# Reading a Lamb splitting from a series of dipole resonances

**Lecturer:** Here are three consecutive resonances of an electron and a hydrogen atom, with total angular momentum $J=0$ and even parity, below the thresholds of the shell $N=2$. The values are made for this exercise and rounded as the output of a scattering calculation on a model of $\mathrm{H}^-$ would be. Each resonance is a pole at $E_n-i\Gamma_n/2$, with energy measured from the $2p_{1/2}$ threshold.

| $n$ | $E_n$ (meV) | $\Gamma_n$ (meV) |
|---|---|---|
| 1 | −412.2848 | 4.96 |
| 2 | −23.6409 | 0.283 |
| 3 | −1.3422 | 0.0163 |

The positions have independent standard errors $\sigma=$ 0.0001 meV, and the widths have independent errors of 1 %. Infer the strength of the long-range force, the decay probability and the Lamb splitting of the model, and then find where the series ends.

**Student:** A Gailitis–Damburg series should be geometric. I get $E_1/E_2=$ 17.439 and $E_2/E_3=$ 17.614, and the error of the second ratio is 0.001. These data aren't geometric.

**Lecturer:** The difference between your ratios carries the threshold splittings. To extract them we need the forward problem first.

## The long-range force

**Lecturer:** We use atomic units and an infinitely heavy nucleus, and we keep the inner electron, at $\mathbf r_1$, in the shell $N=2$. For $r\gg r_1$ the outer electron, at $\mathbf r$, has the potential energy

$$-\frac1r+\frac1{|\mathbf r-\mathbf r_1|}\simeq\frac{r_1\cos\theta}{r^2},$$

where $\theta$ is the angle between the two vectors. The model keeps this dipole term. With $J=0$ both electrons have the same $j$, so even parity leaves three channels: $(2s_{1/2},s_{1/2})$, $(2p_{1/2},p_{1/2})$ and $(2p_{3/2},p_{3/2})$. The column $u$ of their outer radial functions obeys

$$Hu=\left[-\frac12\frac{d^2}{dr^2}+\frac{A}{2r^2}+D\right]u=Eu,\qquad D=\mathrm{diag}(\delta,0,\Delta).\tag{1}$$

The matrix $A$ represents $l(l+1)+2r_1\cos\theta$, with $l$ the outer electron's orbital angular momentum. For the fine-structure splitting we take the leading order of Dirac's formula, $\Delta=\alpha^2/32$ with $\alpha$ the fine-structure constant, which is 45.3 µeV. The Lamb splitting $\delta\ge0$, the height of $2s_{1/2}$ above $2p_{1/2}$, is unknown.

**Student:** A state of definite parity has no dipole moment. How can a $1/r^2$ attraction survive?

**Lecturer:** Through the element between $2s$ and $2p$. The dipole term conserves total orbital angular momentum and spin, so it connects the ${}^1S$ state of $(2s,s)$ with the ${}^1S$ state of $(2p,p)$. Their angular functions, normalised to unit mean square, are $1$ and $\sqrt3\cos\theta$, between which $\cos\theta$ has the element $1/\sqrt3$. The radial element is

$$\int_0^\infty\frac{(2-r_1)e^{-r_1/2}}{2\sqrt2}\,\frac{r_1e^{-r_1/2}}{2\sqrt6}\,r_1^3\,dr_1=-3\sqrt3 .$$

The coupling in $A$ therefore has magnitude $c=6$. I'll leave $c$ free so that the data can test it.

The ${}^1S$ state of $(2p,p)$ contains all six $2p$ spin-orbitals with equal weight. Two have $j=1/2$ and four have $j=3/2$, so those channels carry the weights $1/3$ and $2/3$. With phases chosen to make the couplings positive,

$$A=\begin{pmatrix}0&c/\sqrt3&c\sqrt{2/3}\\ c/\sqrt3&2&0\\ c\sqrt{2/3}&0&2\end{pmatrix}.$$

Its eigenvalues are $2$ and $1\pm\sqrt{1+c^2}$. Call the negative one $a$ and its unit eigenvector $v$. Then

$$c^2=a(a-2),\qquad v=\left(\sqrt{1-w},\,-\sqrt{w/3},\,-\sqrt{2w/3}\right)^T,\qquad w=\frac{a}{2a-2},\tag{2}$$

where $w$ is the total $2p$ weight. For $c=6$ we have $a=1-\sqrt{37}=$ −5.083 and $w=$ 0.4178.

## The geometric series

**Lecturer:** First set $D=0$. The eigenvectors of $A$ then decouple (1) at every $r$, and the channel $v$ has the potential $a/(2r^2)$. Put $E=-\kappa^2/2$, $x=\ln r$ and $u=v\sqrt r\,f(x)$:

$$\frac{d^2f}{dx^2}=(\kappa^2r^2-\nu^2)f,\qquad \nu=\sqrt{-a-\tfrac14}.$$

For $a<-1/4$, $\nu$ is real and $f$ oscillates in $\ln r$ wherever $\kappa r<\nu$. The solution that decays at large $r$ is the modified Bessel function $K_{i\nu}(\kappa r)$. For $z\to0$,

$$K_{i\nu}(z)\simeq-\sqrt{\frac{\pi}{\nu\sinh\pi\nu}}\,\sin\left(\nu\ln\frac z2-\varphi\right),$$

where $\varphi$ is the phase of the gamma function at $1+i\nu$, continued from zero at $\nu=0$.

**Student:** That oscillates without end as $r\to0$, where the dipole expansion means nothing. You can't quantise with it.

**Lecturer:** It takes one more premise. Exchange, the short-range forces and the decay to $\mathrm H(1s)$ plus a free electron all go into a boundary condition at a core radius $r_0$:

$$f\propto\sin\left(\nu\ln\frac r{r_*}+i\eta\right).$$

The parameters $r_*$ and $\eta>0$ are independent of energy. The model takes $r_0\to0$ at fixed $r_*$ and $\eta$, with regular solutions in the two repulsive channels, and everything we infer belongs to this model. The outgoing and incoming waves in the sine have amplitudes in the ratio $e^{-2\eta}$, so the probability of decay in one reflection from the core is $p=1-e^{-4\eta}$. We work to first order in $\eta$, where $p=4\eta$.

The two sines match when their arguments differ by a multiple of $\pi$:

$$\kappa_n=\frac2{r_*}\exp\frac{\varphi-n\pi+i\eta}{\nu}.$$

Rescaling $r_*$ by $e^{\pi/\nu}$ shifts the labels, and I choose it so that the table starts at $n=1$. The poles lie at $-\varepsilon_ne^{2i\eta/\nu}$, with $\varepsilon_n=|\kappa_n|^2/2$. To first order in $\eta$ the binding energies and widths are

$$\varepsilon_n=\varepsilon_1q^{1-n},\qquad \Gamma_n=\frac p\nu\,\varepsilon_n,\qquad q=e^{2\pi/\nu}.\tag{3}$$

Both form geometric series with the same ratio. For $c=6$ it is $q=$ 17.4.

## The inversion

**Student:** But $D$ isn't zero, and it doesn't commute with $A$. You've lost the decoupling.

**Lecturer:** Treat $D$ to first order for now. Every member of the series has the same channel vector $v$ at every $r$, so all are shifted by the same real amount:

$$E_n=S-\varepsilon_1q^{1-n},\qquad S=v^TDv=(1-w)\,\delta+\tfrac23w\Delta.\tag{4}$$

The widths are unchanged at this order. The positions approach an apparent limit $S$ above the lowest threshold, so your ratios are

$$\frac{E_n}{E_{n+1}}=q+(q-1)\frac{S}{|E_{n+1}|},$$

which grow along the series, as you found.

The gaps $g_1=E_2-E_1$ and $g_2=E_3-E_2$ don't contain $S$. Since $g_2=(q-1)\varepsilon_3$ and $g_1=qg_2$,

$$q=\frac{g_1}{g_2},\qquad S=E_3+\frac{g_2}{q-1}.\tag{5}$$

From $q$ follow $\nu=2\pi/\ln q$, then $a=-\nu^2-1/4$, and then $c$ by (2).

**Student:** You are extrapolating to get $S=$ 15.1 µeV from levels as deep as 412 meV. Surely the errors blow up.

**Lecturer:** Propagate them linearly. Differentiating $g_1=qg_2$ gives

$$dq=\frac{-dE_1+(1+q)\,dE_2-q\,dE_3}{g_2}.\tag{6}$$

For $S$, differentiate $(S-E_2)^2=(S-E_1)(S-E_3)$ and divide by $\varepsilon_3$:

$$2q\,(dS-dE_2)=(dS-dE_1)+q^2(dS-dE_3).$$

Solving for $dS$,

$$dS=\frac{dE_1-2q\,dE_2+q^2\,dE_3}{(q-1)^2}.\tag{7}$$

Independent errors add in quadrature, so

$$\sigma_q=\frac{\sigma}{g_2}\sqrt{1+(1+q)^2+q^2},\qquad \sigma_S=\sigma\,\frac{\sqrt{1+4q^2+q^4}}{(q-1)^2}.$$

The errors would blow up for $q$ near $1$. Here $\sigma_S/\sigma=$ 1.13, and the deepest level enters $S$ with the weight 0.0037. For the force, $d\nu=-\nu^2dq/(2\pi q)$ and $c\,dc=(a-1)\,da$ give

$$\sigma_a=\frac{\nu^3}{\pi q}\,\sigma_q,\qquad \sigma_c=\frac{|a-1|}{c}\,\sigma_a.$$

| Quantity | Inferred value | Standard error |
|---|---|---|
| $q$ | 17.42899 | 0.00011 |
| $a$ | -5.082749 | 0.000022 |
| $c$ | 5.999986 | 0.000022 |
| $S$ (µeV) | 15.08 | 0.11 |

**Student:** Three parameters fitted to three positions can't fail. What has been tested?

**Lecturer:** Two things. The coupling was free, and it agrees with $6$ within one standard error. The widths weren't used, and they give $\Gamma_1/\Gamma_2=$ 17.53 and $\Gamma_2/\Gamma_3=$ 17.36. Each ratio has a relative error $\sqrt2$ times that of one width, which amounts to 0.25, so both agree with $q$.

From here on I fix $\nu$ and $w$ at their values for $c=6$, and I take $\varepsilon_n=S-E_n$. The deepest level then gives $r_*=$ 3.13 bohr. Averaging $\nu\Gamma_n/\varepsilon_n$ over the three members gives $p=$ 2.64 %. At fixed $\varepsilon_n$ its relative error is that of one width divided by $\sqrt3$, which makes 0.02 percentage points. Finally (4) gives

$$\delta=\frac{S-\tfrac23w\Delta}{1-w},\qquad \sigma_\delta=\frac{\sigma_S}{1-w},$$

so the model's Lamb splitting is 4.23 ± 0.19 µeV.

**Student:** Could a mislabelled odd $P$ series have given the same ratio?

**Lecturer:** Work out its ratio for degenerate thresholds. The channels are $(2s,p)$, $(2p,s)$ and $(2p,d)$, with $l(l+1)=2,0,6$. The dipole term multiplies the outer wave $\hat r_z$ by $\hat{\mathbf r}_1\cdot\hat{\mathbf r}$. The product has mean square $1/9$, and its outer $s$-wave part $\hat r_{1z}/3$ has mean square $1/27$. Hence $c^2=36$ is shared between $s$ and $d$ as $1/3$ and $2/3$:

$$A_P=\begin{pmatrix}2&2\sqrt3&2\sqrt6\\ 2\sqrt3&0&0\\ 2\sqrt6&0&6\end{pmatrix}.$$

The eigenvalues are $2$ and $3\pm3\sqrt5$. The negative one gives the ratio 29.3, which the table excludes.

## Errors that aren't random

**Student:** Suppose the threshold was misplaced, or the core shifts the deepest level more than your boundary condition allows.

**Lecturer:** Equations (6) and (7) cover both cases. A misplaced threshold adds the same amount to every $E_n$. The coefficients in (6) sum to zero and those in (7) sum to one, so $q$ is untouched while $\delta$ moves by 1.72 times the offset. The agreement of $c$ with $6$ gives no protection against that error.

A shift of $E_1$ alone would account for the whole of $\delta$ if it were $(1-w)(q-1)^2\delta=$ 0.67 meV. By (6) it would also move $q$ by 260 standard errors, so the test of $c$ would expose it.

**Student:** That leaves first-order perturbation theory. The fine structure is much larger than the $\delta$ you extracted, so its second order could matter.

**Lecturer:** We can bound everything beyond first order. The levels are analytic in the core phase and real when that phase is real, so the term linear in $\eta$ is imaginary and we may set $\eta=0$ for the positions. The boundary condition is then equivalent to a hard wall at a node, $r_0=r_*e^{-k\pi/\nu}$, with the integer $k\to\infty$.

Let $Q=1-vv^T$ project on the two repulsive channels. The block $QHQ$ is non-negative, because the kinetic energy, those two eigenvalues of $A$ and the matrix $D$ are all non-negative. It is coupled to the channel $v$ by the constant vector $W=QDv$, whose squared length is

$$V=v^TD^2v-S^2=(1-w)\,\delta^2+\tfrac23w\Delta^2-S^2.$$

For $E<0$, eliminating the repulsive channels adds the operator $-W^T(QHQ-E)^{-1}W$ to the channel $v$. This operator lies between $-V/|E|$ and $0$. By the min–max principle,

$$E_n=S-\varepsilon_n-b_n,\qquad 0\le b_n\le\frac{V}{|E_n|}.\tag{8}$$

At the fitted parameters $\sqrt V=$ 18.8 µeV, so $b_3$ is at most 0.26 µeV. Our inversion left out the $b_n$. By (7), the correction to be added to $\delta$ is, to linear order,

$$\frac{b_1-2q\,b_2+q^2b_3}{(1-w)(q-1)^2}.$$

Its extremes follow by putting each $b_n$ at one end of its range. The correction can lower $\delta$ by at most 0.003 µeV and raise it by at most 0.51 µeV. The second figure exceeds $\sigma_\delta$, and more digits in the table would not reduce it.

## Where the series ends

**Student:** Then I can finish. The levels (4) cross the threshold when $\varepsilon_n$ falls below $S$. Most of $S$ is fine structure, so the fine structure cuts off the series.

**Lecturer:** Equation (4) comes from restricting $u$ to the direction $v$, so it is a variational upper bound on each level. It proves that member $n$ exists if $\varepsilon_n>S$, that is, if

$$n<n_-=1+\frac{\ln(\varepsilon_1/S)}{\ln q}.\tag{9}$$

It doesn't prove that the others are absent. Set $\delta=0$ and restrict $u$ to the first two channels, which are then degenerate. Their block of $A$ has the eigenvalue $1-\sqrt{13}=$ −2.606, still below $-1/4$. Trial functions in that channel give infinitely many levels below threshold, however large $\Delta$ is. Ending the series requires $\delta>0$.

**Student:** Then show that $\delta>0$ is enough.

**Lecturer:** Write $u=\sqrt r\,\mathbf f(x)$, now with three components. After an integration by parts,

$$2\langle u|H|u\rangle=\int\left(\left|\frac{d\mathbf f}{dx}\right|^2+\mathbf f^TM\,\mathbf f\right)dx,\qquad M=A+\tfrac14+2r^2D.$$

The number of levels below threshold is the largest dimension of a space of functions on which this form is negative. The $2p$ block of $M$ is diagonal and positive. Eliminating it shows that $M$ is non-negative when

$$\frac14+2\delta r^2-\frac{16}3-\frac{24}{\tfrac94+2\Delta r^2}\ge0.$$

The left side is negative at $r=0$ and increases with $r$, without limit if $\delta>0$. It therefore vanishes at one radius $r_c$, which for the fitted $\delta$ is 4200 bohr.

Now discard three non-negative parts of the form: the whole region $r>r_c$, the term in $D$, and the repulsive channels. This cannot reduce the number of levels. What remains is $\int[(df/dx)^2-\nu^2f^2]\,dx$ on an interval of length $\ell=\ln(r_c/r_0)$, with $f$ zero at the wall and free at $r_c$. Its modes have wave numbers $(m-\tfrac12)\pi/\ell$ for $m=1,2,\dots$, and they are negative for $m<\tfrac12+\nu\ell/\pi$. The number of levels is thus finite for each position of the wall.

To convert $m$ into our label, note that for $D=0$ the wall requires $K_{i\nu}(\kappa r_0)=0$. At our $\nu$ the largest zero of this function is the one that the small-argument form places at $2e^{(\varphi-\pi)/\nu}$. The deepest level therefore has $n=1-k$, and the $m$th has $n=m-k$. Since $\nu\ell/\pi=k+(\nu/\pi)\ln(r_c/r_*)$, the integer $k$ cancels, and every member satisfies

$$n<n_+=\frac12+\frac\nu\pi\ln\frac{r_c}{r_*}.\tag{10}$$

The fitted values give $n_-=$ 4.57 and $n_+=$ 5.54.

**Student:** Both limits depend on $\delta$, which has a random error and a bias.

**Lecturer:** Both fall as $\delta$ rises, because $S$ grows and $r_c$ shrinks. Extend the bias interval by three standard errors on each side, so that $\delta$ runs from 3.65 to 5.33 µeV. Over that range $n_-$ stays above 4.55 and $n_+$ stays below 5.59.

So the model has a fourth member. At the fitted parameters, (8) with $|E_4|\ge\varepsilon_4-S$ places it between -68.4 and -62.8 µeV. The two bounds leave the fifth member undecided, and they exclude a sixth and all later ones.

At the fitted $\delta$ the line $n=4$ lies below both limits, $n=5$ between them and $n=6$ above both. The curves are (9) and (10) as functions of $\delta$, with $c=6$, $\Delta=$ 45.3 µeV and $r_*=$ 3.13 bohr held fixed. As $\delta\to0$ the fine structure keeps $S$ finite and $n_-$ levels off, while $n_+$ grows without limit, as it must if the series is infinite at $\delta=0$.

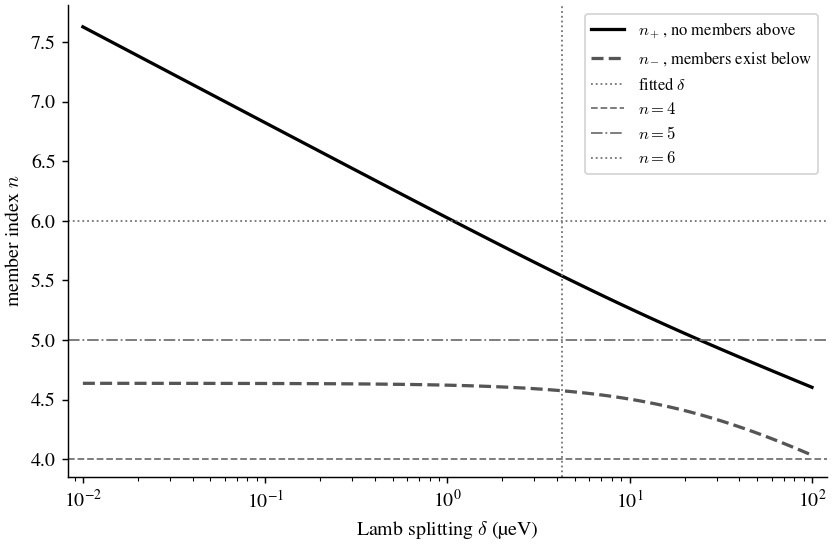

